\section*{How many wafers should I scan in each sampled lot?}

\textbf{Question.} I look after a sputtering chamber that can start dropping particles at random. From that moment each wafer is marked independently with probability $q$, until somebody notices. Particle scans are rationed: I have a fixed average number of wafer-scans per arriving lot. Opening a lot costs as much capacity as $h$ wafer-scans, and after that each wafer costs one scan. The lots to be opened are picked at random. Should I open many lots and scan one wafer in each, or open few lots and scan many?

I was handed a note. It says that the detection delay scales as $(h+n)/(1-(1-q)^n)$ when $n$ wafers are scanned per opened lot, that the continuous optimum obeys $g(h+n)=e^{gn}-1$ with $g=-\ln(1-q)$, and that $n=1$ is best for $h=0$. Where does this come from, and which $n$ does it give for my chamber?

\bigskip
\textbf{Answer.} Scanning more wafers makes an opened lot more likely to reveal the trouble, but it also makes opened lots rarer. The best $n$ is the smallest whole number for which
\begin{equation}
h\le\sum_{k=1}^{n}\left[(1-q)^{-k}-1\right],
\end{equation}
capped at the lot size. The problems below derive the formulas in your note, then this whole-number rule, and then apply both to particle drops.

\subsection*{Premises and conventions}

\begin{itemize}
\item Every lot holds $N$ wafers, and $n$ of them are scanned if the lot is opened, with $1\le n\le N$.
\item The excursion begins at the start of a lot and lasts until it is detected. Marks on different wafers are independent, with $0<q<1$.
\item A scan reveals a marked wafer with certainty and raises no alarm on an unmarked one. The result is known before the next lot starts.
\item The capacity is $c$ wafer-scans per arriving lot, on average, and all of it is used. Each lot is opened independently with the same probability $p$.
\item I take $c\le h+1$, so that $p\le1$ for every permitted $n$.
\item The delay $L$ is the number of lots from the first affected one up to and including the one that reveals the excursion.
\end{itemize}

\subsection*{Problem 1: What does one opened lot tell you?}

Find the probability $P_n$ that an opened lot reveals the excursion, and write it with $g=-\ln(1-q)$.

\textbf{Solution.} The lot fails to reveal the excursion if all $n$ scanned wafers are unmarked. Each is unmarked with probability $1-q$, and the marks are independent, so the probability of a miss is $(1-q)^n$. Since $1-q=e^{-g}$,
\begin{equation}
P_n=1-(1-q)^n=1-e^{-gn}.
\label{eq:P}
\end{equation}
The positions of the scanned wafers do not enter, because every wafer has the same $q$.

\subsection*{Problem 2: What is the mean delay at fixed capacity?}

Express $p$ through $c$, $h$ and $n$, and find the mean of $L$.

\textbf{Solution.} An opened lot uses $h+n$ units of capacity. The average use per arriving lot is therefore $p(h+n)$. Setting this equal to $c$ gives
\begin{equation}
p=\frac{c}{h+n}.
\end{equation}
An affected lot reveals the excursion if it is opened and at least one scanned wafer is marked. The probability of both is $u=pP_n$, the same for each affected lot and independent between lots. Hence $L$ has the geometric distribution, with probability $u(1-u)^{j-1}$ for $L=j$, and its mean is
\begin{equation}
\langle L\rangle=\sum_{j=1}^{\infty}j\,u(1-u)^{j-1}=\frac1u .
\end{equation}
Inserting $u$ gives
\begin{equation}
\langle L\rangle=\frac{D(n)}{c},\qquad
D(n)=\frac{h+n}{1-(1-q)^n}.
\label{eq:D}
\end{equation}
This is the scaling in your note. The capacity $c$ divides the delay for every $n$ alike, so under the premise $c\le h+1$ it does not affect which $n$ is best.

\subsection*{Problem 3: What if opening a lot is free?}

Show that $n=1$ gives the shortest mean delay for $h=0$.

\textbf{Solution.} The finite geometric sum gives
\begin{equation}
P_n=q\sum_{k=0}^{n-1}(1-q)^k .
\end{equation}
The first term of the sum is 1 and each later term is smaller than 1. So $P_n<nq$ for $n\ge2$, while $P_1=q$. With $h=0$ this means
\begin{equation}
D(n)=\frac{n}{P_n}>\frac1q=D(1)\qquad(n\ge2).
\end{equation}
A second wafer in the same lot costs as much as the first, but it adds to the chance of detection only when the first was unmarked. A wafer in a fresh lot costs the same here and brings a fresh chance to stop the excursion. A positive $h$ puts a price on that fresh lot, and the remaining problems find the balance.

\subsection*{Problem 4: Where is the continuous optimum?}

Let $n$ be a positive real number and let $h>0$. Find the condition for the minimum of $D$, show that the minimum is unique, and find its value.

\textbf{Solution.} Write $D=(h+n)/(1-e^{-gn})$. The quotient rule gives
\begin{equation}
\frac{dD}{dn}=\frac{1-e^{-gn}-(h+n)g\,e^{-gn}}{(1-e^{-gn})^2}
=\frac{e^{-gn}\left[e^{gn}-1-g(h+n)\right]}{(1-e^{-gn})^2}.
\end{equation}
The factors outside the square bracket are positive, so the bracket decides the sign. It starts at $-gh<0$ for $n\to0$. Its derivative with respect to $n$ is $g(e^{gn}-1)>0$, and it grows without bound. It therefore crosses zero once, from below, at a point $n_*$ where
\begin{equation}
g(h+n_*)=e^{gn_*}-1 .
\label{eq:opt}
\end{equation}
So $D$ falls before $n_*$ and rises after it, which makes $n_*$ the unique minimum.

For its value, replace $h+n_*$ in $D$ by $(e^{gn_*}-1)/g$ and write the denominator as $e^{-gn_*}(e^{gn_*}-1)$. The common factor cancels:
\begin{equation}
D(n_*)=\frac{e^{gn_*}}{g}.
\label{eq:Dmin}
\end{equation}
For $h=0$ the bracket is positive for all $n>0$, so $D$ rises throughout. The continuous optimum then moves to the edge $n\to0$, and the best whole number is the first permitted one, $n=1$, in agreement with Problem 3.

\subsection*{Problem 5: How does the optimum depend on $h$ and $g$?}

Show that $n_*$ grows with $h$ and shrinks with $g$. Then find an upper bound for it and its first two terms for small $gh$.

\textbf{Solution.} Solve \eqref{eq:opt} for $h$ and write the result as an integral:
\begin{equation}
h=\frac{e^{gn_*}-1}{g}-n_*=\int_0^{n_*}\left(e^{gv}-1\right)dv .
\label{eq:int}
\end{equation}
The integrand is positive and increases with $g$. At fixed $g$, a larger $h$ therefore needs a larger upper limit. At fixed $h$, a larger $g$ needs a smaller one. Expensive setups and rare marks both call for more wafers per opened lot.

Since $e^{gv}-1\ge gv$, the integral is at least $gn_*^2/2$. Hence
\begin{equation}
n_*\le\sqrt{\frac{2h}{g}} .
\end{equation}
For the expansion, set $x=gn_*$ and $s=\sqrt{2gh}$. Condition \eqref{eq:opt} becomes $e^x-1-x=s^2/2$, or
\begin{equation}
\frac{x^2}{2}+\frac{x^3}{6}+O(x^4)=\frac{s^2}{2}.
\end{equation}
The leading order is $x=s$. Put $x=s+bs^2+O(s^3)$. The terms of order $s^3$ on the left are $b+1/6$ times $s^3$, and they must vanish, so $b=-1/6$. Dividing $x=s-s^2/6+O(s^3)$ by $g$ gives
\begin{equation}
n_*=\sqrt{\frac{2h}{g}}-\frac h3+O\!\left(\frac{(gh)^{3/2}}{g}\right)
\qquad(gh\to0).
\label{eq:approx}
\end{equation}

\subsection*{Problem 6: Which whole number is best?}

Wafers come in whole numbers. Find the condition under which one more wafer per opened lot shortens the mean delay, and turn it into a rule for $n$.

\textbf{Solution.} Compare $n+1$ with $n$. From \eqref{eq:P}, $P_{n+1}=P_n+q(1-q)^n$. Therefore
\begin{align}
D(n+1)-D(n)&=\frac{(h+n+1)P_n-(h+n)P_{n+1}}{P_nP_{n+1}}\nonumber\\
&=\frac{P_n-(h+n)\,q(1-q)^n}{P_nP_{n+1}} .
\end{align}
Because $P_n=(1-q)^n\left[(1-q)^{-n}-1\right]$, the factor $q(1-q)^n$ can be taken out of the numerator:
\begin{equation}
D(n+1)-D(n)=\frac{q(1-q)^n}{P_nP_{n+1}}\,(h_n-h),\qquad
h_n=\frac{(1-q)^{-n}-1}{q}-n .
\label{eq:step}
\end{equation}
One more wafer helps exactly when $h>h_n$. Summing the geometric series shows that the threshold can also be written as
\begin{equation}
h_n=\sum_{k=1}^{n}\left[(1-q)^{-k}-1\right]=\sum_{k=1}^{n}\left(e^{gk}-1\right).
\label{eq:thr}
\end{equation}
Every term is positive, so the thresholds increase with $n$. Starting from $n=1$, keep adding wafers while $h>h_n$, and stop at the first $n$ with $h\le h_n$. If this does not happen before $n=N$, scan the whole lot. At $h=h_n$ the choices $n$ and $n+1$ tie, provided that $n+1\le N$.

The first threshold shows how far the single-wafer rule reaches. For $N\ge2$, $n=1$ is optimal if and only if
\begin{equation}
h\le h_1=\frac{q}{1-q}.
\end{equation}
The case $h=0$ lies inside this range. Equation \eqref{eq:thr} is the whole-number counterpart of the integral in \eqref{eq:int}: the same function is summed in unit steps instead of integrated.

\subsection*{Problem 7: What are $q$ and $g$ for random particle drops?}

During an excursion, drop events hit the wafer in the chamber as a Poisson process with mean spacing $\tau$ in time. Each wafer is exposed for a time $t$, one wafer after another. Independently of the others, each event leaves a particle visible to the scanner with probability $\eta$. A wafer counts as marked if it carries at least one visible particle from these events. Find $q$ and $g$.

\textbf{Solution.} The number $K$ of events on one wafer has a Poisson distribution with mean $\mu=t/\tau$. Given $K=k$, the wafer stays unmarked if all $k$ events are invisible, which has probability $(1-\eta)^k$. Averaging over $k$ gives
\begin{equation}
1-q=\sum_{k=0}^{\infty}e^{-\mu}\frac{\mu^k}{k!}(1-\eta)^k
=e^{-\mu}e^{\mu(1-\eta)}=e^{-\eta\mu}.
\end{equation}
Hence
\begin{equation}
g=\frac{\eta t}{\tau},\qquad q=1-e^{-\eta t/\tau}.
\label{eq:g}
\end{equation}
So $g$ is the mean number of visible drop events per wafer. Exposure intervals of different wafers do not overlap, and a Poisson process has independent counts in such intervals. The marks are therefore independent, as the earlier problems require.

\subsection*{Problem 8: Apply it to the sputtering chamber}

Consider a model chamber with an exposure of 60 s per wafer and lots of 25 wafers. Opening a lot costs $h=3$ wafer-scans, and the capacity is $c=2$ wafer-scans per arriving lot. During an excursion the assumed mean spacing of drop events is 720 s, and the assumed visibility is $\eta=0.6$. Healthy operation adds no visible particles in this model.

(a) Find the best $n$. (b) Find the mean delay and compare it with other choices. (c) How much is lost if the drops are rarer than planned for?

\textbf{Solution (a).} Equation \eqref{eq:g} gives $g=0.0500$ and $q=0.0488$. Here $h_1=0.0513$, which is smaller than $h$, so one wafer per lot is not the best choice. Solving \eqref{eq:opt} numerically gives the continuous optimum $n_*=10.04$. The two-term formula \eqref{eq:approx} gives 9.954.

For the whole number, look at the thresholds on either side of $h$:
\begin{equation}
h_{9}=2.65,\qquad h_{10}=3.30.
\end{equation}
The setup cost lies between them. The rule of Problem 6 therefore gives
\begin{equation}
n=10,
\end{equation}
which is below the lot size. The premise $c\le h+1$ also holds, so the capacity can be used up at every permitted $n$.

\textbf{Solution (b).} Insert the values in \eqref{eq:D}. The fraction of lots opened is $p=c/(h+n)$, and the mean delay is counted in lots:

\begin{center}
\begin{tabular}{cccc}
$n$ & $p$ & $P_n$ & $\langle L\rangle$ \\
\hline
1 & 0.500 & 0.0488 & 41.0 \\
5 & 0.250 & 0.221 & 18.1 \\
10 & 0.154 & 0.393 & 16.5 \\
25 & 0.0714 & 0.713 & 19.6
\end{tabular}
\end{center}

With one wafer per opened lot, the mean delay is 2.48 times that of the best plan. Scanning whole lots makes it 1.19 times as long. The first plan spends much of its capacity on setups: a share $h/(h+1)$, here 75\%. The second spends scans on wafers whose marks often repeat what an earlier wafer in the same lot has already shown.

The delay can be turned into wafers. The numbers of marked wafers in successive affected lots are independent and have mean $qN$. Whether the process has stopped by a given lot depends on the lots up to that one and on the random choices of lots to open, not on later lots. Since $\langle L\rangle$ is finite, Wald's identity gives the mean number of marked wafers up to and including the revealing lot:
\begin{equation}
\langle M\rangle=qN\langle L\rangle=20.1.
\end{equation}
For fixed $q$ and $N$ it is proportional to $\langle L\rangle$, so the same $n$ minimizes both.

\textbf{Solution (c).} Keep the plan $n=10$, but let the drop events be rarer by an assumed factor of 4. Then $g$ falls to 0.0125, and the continuous optimum moves to 21.0. By \eqref{eq:Dmin}, no choice of $n$ can bring $D$ below $e^{gn_*}/g$, evaluated with the new $g$ and $n_*$. Comparing the old plan with this bound gives
\begin{equation}
\frac{D(10)}{D(n_*)}-1=6.4\,\% .
\end{equation}
The old plan is thus longer in mean delay than the best whole-number plan for the rarer drops by at most this percentage.

Dividing $D(n)$ by its continuous minimum $D(n_*)$ puts the planned drop rate, $g=0.0500$, and the rarer drops, $g=0.0125$, on one scale, drawn here for continuous $n$ at $h=3$. For the rarer drops the minimum lies at larger $n$, but the curve is already close to it at the chosen plan, $n=10$. In both cases, scanning only one wafer per opened lot costs far more delay than scanning the whole lot.

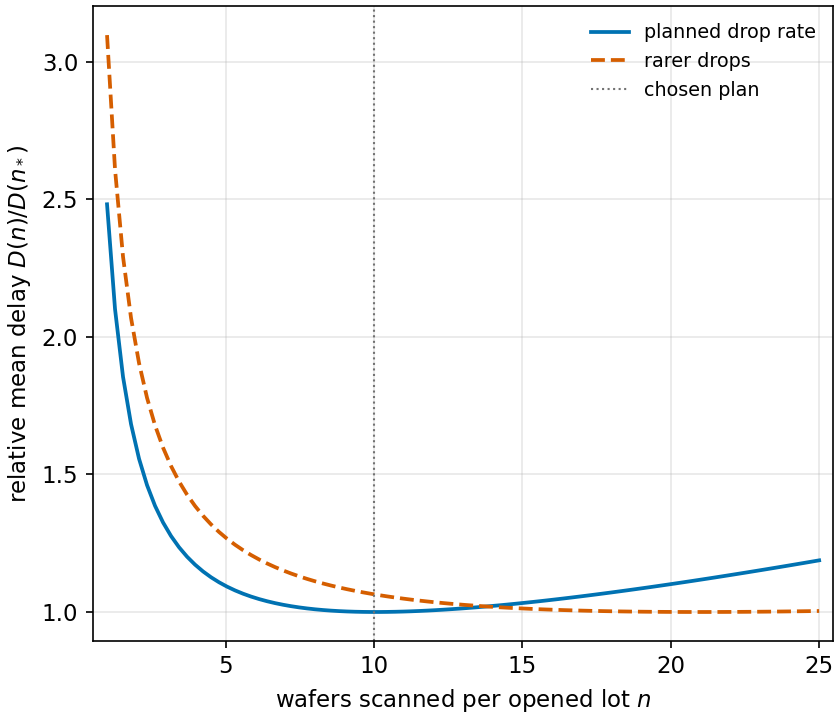

For the chamber as specified, open a random fraction 0.154 of the lots and scan 10 wafers in each. Under the stated premises, this gives the shortest mean delay that the scan capacity allows with a fixed number of wafers per opened lot.